# Thermal transpiration in a manometer line: why may the gas creep along the wall but not slip?

A manometer at 400 K is connected to a chamber at 300 K that holds water vapour at 500 Pa. The line has a bore of 1 mm and carries no net flow. Balancing Maxwell's creep velocity $u_c$ against a Poiseuille return flow in a tube of radius $a$ gives

$$u_c=\frac34\frac{\mu}{\rho T}\frac{dT}{dx},\qquad \frac{dp}{dx}=\frac{6\mu^2}{\rho Ta^2}\frac{dT}{dx},\tag{1}$$

where $\mu$ is the viscosity, $\rho$ the mass density and $x$ the distance along the tube. The return flow is taken to vanish at the wall, although the creep flow does not. What changes if the return flow slips too, and by how much in my line?

## Answer

The momentum balance that gives Maxwell's creep also gives a slip length $\zeta$. Keeping it divides the pressure gradient by $1+4\zeta/a$.

### Where the assumption enters

Take a steady flow of an ideal gas in a long tube, without inertia or gravity. Let $p$ and $T$ be uniform over each cross-section, with $T$ the wall temperature. The axial velocity obeys the Stokes equation, whose regular solution with gas velocity $u_w$ at the wall follows by two integrations:

$$\frac{\mu}{r}\frac{\partial}{\partial r}\left(r\frac{\partial u}{\partial r}\right)=\frac{dp}{dx},\qquad u=u_w-\frac{a^2-r^2}{4\mu}\frac{dp}{dx}.$$

The mean velocity, $u_w-(a^2/8\mu)\,dp/dx$, vanishes in a closed tube, so

$$\frac{dp}{dx}=\frac{8\mu u_w}{a^2},\qquad u=u_w\left(\frac{2r^2}{a^2}-1\right).\tag{2}$$

Setting $u_w=u_c$ gives (1). This is the assumption: the wall velocity does not respond to shear. Yet with $y=a-r$ the distance from the wall, (2) has a wall shear rate $\partial u/\partial y=-4u_w/a$.

### The wall condition with shear

Let $m$ be the molecular mass, $\theta=k_BT/m$, and $\mathbf w$ the molecular velocity divided by $\sqrt\theta$. Adopt three premises:

1. The wall is locally flat. It re-emits a fraction $\sigma$ of the molecules diffusely and reflects the rest specularly.
2. The translational heat flux along the tube is $q=-\tfrac{15}{4}(k_B/m)\,\mu\,dT/dx$, the first Chapman–Enskog value for a monatomic gas, assumed here for the translational motion of the molecules.
3. Arriving molecules carry the bulk distribution right up to the wall (Maxwell's premise), taken to first order in velocity and gradients:

$$f=f_0\left[1+\frac{u_w}{\sqrt\theta}w_x-\frac{\mu}{p}\frac{\partial u}{\partial y}w_xw_y+\frac{q}{p\sqrt\theta}\,w_x\left(\frac{w^2}{5}-1\right)\right].$$

Here $f_0$ is the local Maxwellian at rest.

The tangential momentum arriving per unit area and time is $M=p\,\langle w_x|w_y|\,f/f_0\rangle$, where the brackets denote the integral over $w_y<0$ with the normalised Gaussian weight. The constant term contributes nothing. The functions $w_x$, $w_xw_y$ and $w_x(w^2/5-1)$ give $1/\sqrt{2\pi}$, $-1/2$ and $1/(5\sqrt{2\pi})$, so

$$M=\frac{p}{\sqrt{2\pi\theta}}\left(u_w+\frac{q}{5p}\right)+\frac{\mu}{2}\frac{\partial u}{\partial y}.$$

The wall keeps $\sigma M$, which must equal the shear stress $\mu\,\partial u/\partial y$. Premise 2 gives $-q/(5p)=u_c$, and therefore

$$u_w=u_c+\zeta\frac{\partial u}{\partial y},\qquad \zeta=\frac{2-\sigma}{\sigma}\,\ell,\qquad \ell=\frac{\mu}{p}\sqrt{\frac{\pi\theta}{2}}.\tag{3}$$

The last expression defines the mean free path. We take the Knudsen number as $\mathrm{Kn}=\ell/a$ and require $\mathrm{Kn}\ll1$.

### The correction

Inserting the shear rate $-4u_w/a$ into (3) gives $u_w=u_c/(1+4\zeta/a)$. The velocity profile keeps its shape and loses amplitude, and (2) becomes

$$\frac{dp}{dx}=\frac{6\mu^2}{\rho Ta^2}\,\frac{1}{1+4\zeta/a}\,\frac{dT}{dx}.\tag{4}$$

For $4\zeta/a<1$ this expands as

$$\frac{d\ln p}{d\ln T}=\frac{12}{\pi}\mathrm{Kn}^2\left[1-4\,\frac{2-\sigma}{\sigma}\,\mathrm{Kn}+\dots\right].$$

Under premises 1 to 3, the first correction is thus negative and of relative order $\mathrm{Kn}$. It depends on $\sigma$, whereas the leading term does not.

### Its size in your line

Represent the vapour by a non-condensing model gas with $m$ = 18 amu and an assumed viscosity $\mu_0$ = 1.0 × 10⁻⁵ Pa s at the chamber temperature $T_0$, assumed to vary in proportion to $T$. With $a$ = 0.50 mm and the chamber pressure $p_0$, the mean free path at the cold end is $\ell_0$ = 9.33 µm. The Knudsen number rises from 0.0187 there to 0.0287 at the manometer.

Hold $p=p_0$ on the right of (4), and put $s=T/T_0$, so that $\zeta\propto s^{3/2}$ at constant $\sigma$. With $\tau$ the value of $s$ at the manometer and $\varepsilon$ the cold-end value of $4\zeta/a$, the pressure rise is

$$\Delta p=A\int_1^\tau\frac{s^2\,ds}{1+\varepsilon s^{3/2}}=\frac{2A}{3}\left[\frac{\tau^{3/2}-1}{\varepsilon}-\frac{1}{\varepsilon^2}\ln\frac{1+\varepsilon\tau^{3/2}}{1+\varepsilon}\right],\tag{5}$$

where $A=6\mu_0^2k_BT_0/(mp_0a^2)$. Expanding the integrand in $\varepsilon$ gives

$$\Delta p=\Delta p_0\left[1-\frac{2\varepsilon}{3}\,\frac{\tau^{9/2}-1}{\tau^3-1}+\dots\right],\qquad \Delta p_0=\frac A3(\tau^3-1).\tag{6}$$

Without slip the rise is $\Delta p_0$ = 0.304 Pa. Three assumed values of $\sigma$ give:

| $\sigma$ | $\varepsilon$ | First-order reduction, (6) | Reduction from (5) | $\Delta p$ from (5), Pa |
|---|---|---|---|---|
| 1 | 0.0746 | 9.6 % | 8.8 % | 0.277 |
| 0.8 | 0.112 | 14.4 % | 12.6 % | 0.266 |
| 0.5 | 0.224 | 28.9 % | 22.3 % | 0.236 |

The error from holding $p$ fixed can be bounded. At given $T$ the right side of (4) is proportional to $1/(p+4\zeta p/a)$, and $\zeta p$ does not depend on $p$. It therefore falls with $p$, but no faster than $1/p$, and the relative error in $\Delta p$ is below $\Delta p_0/p_0$ = 0.061 %.

Under premises 1 to 3, with $\sigma$ = 1, slip lowers the calculated rise for the model gas from 0.304 Pa to 0.277 Pa.

Slip matters less as the chamber pressure rises, its relative effect falling nearly as $1/p_0$, and at every pressure it matters more for a wall with smaller $\sigma$. The curves show the reduction $1-\Delta p/\Delta p_0$ from (5) for the three values of $\sigma$, with the same model gas, the bore of 1 mm and the ends at 300 K and 400 K. The first-order result (6), drawn for $\sigma$ = 1, merges with (5) at high pressure and overestimates the reduction at low pressure, where $\mathrm{Kn}$ is larger.

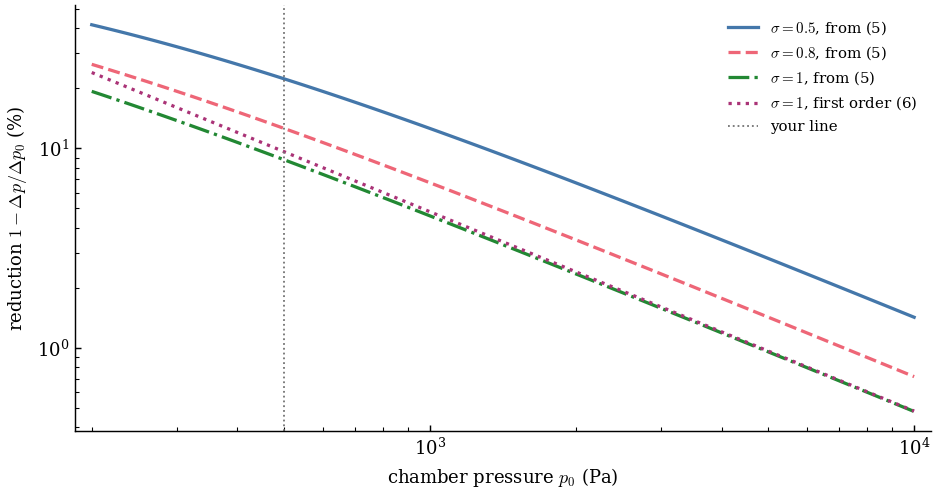

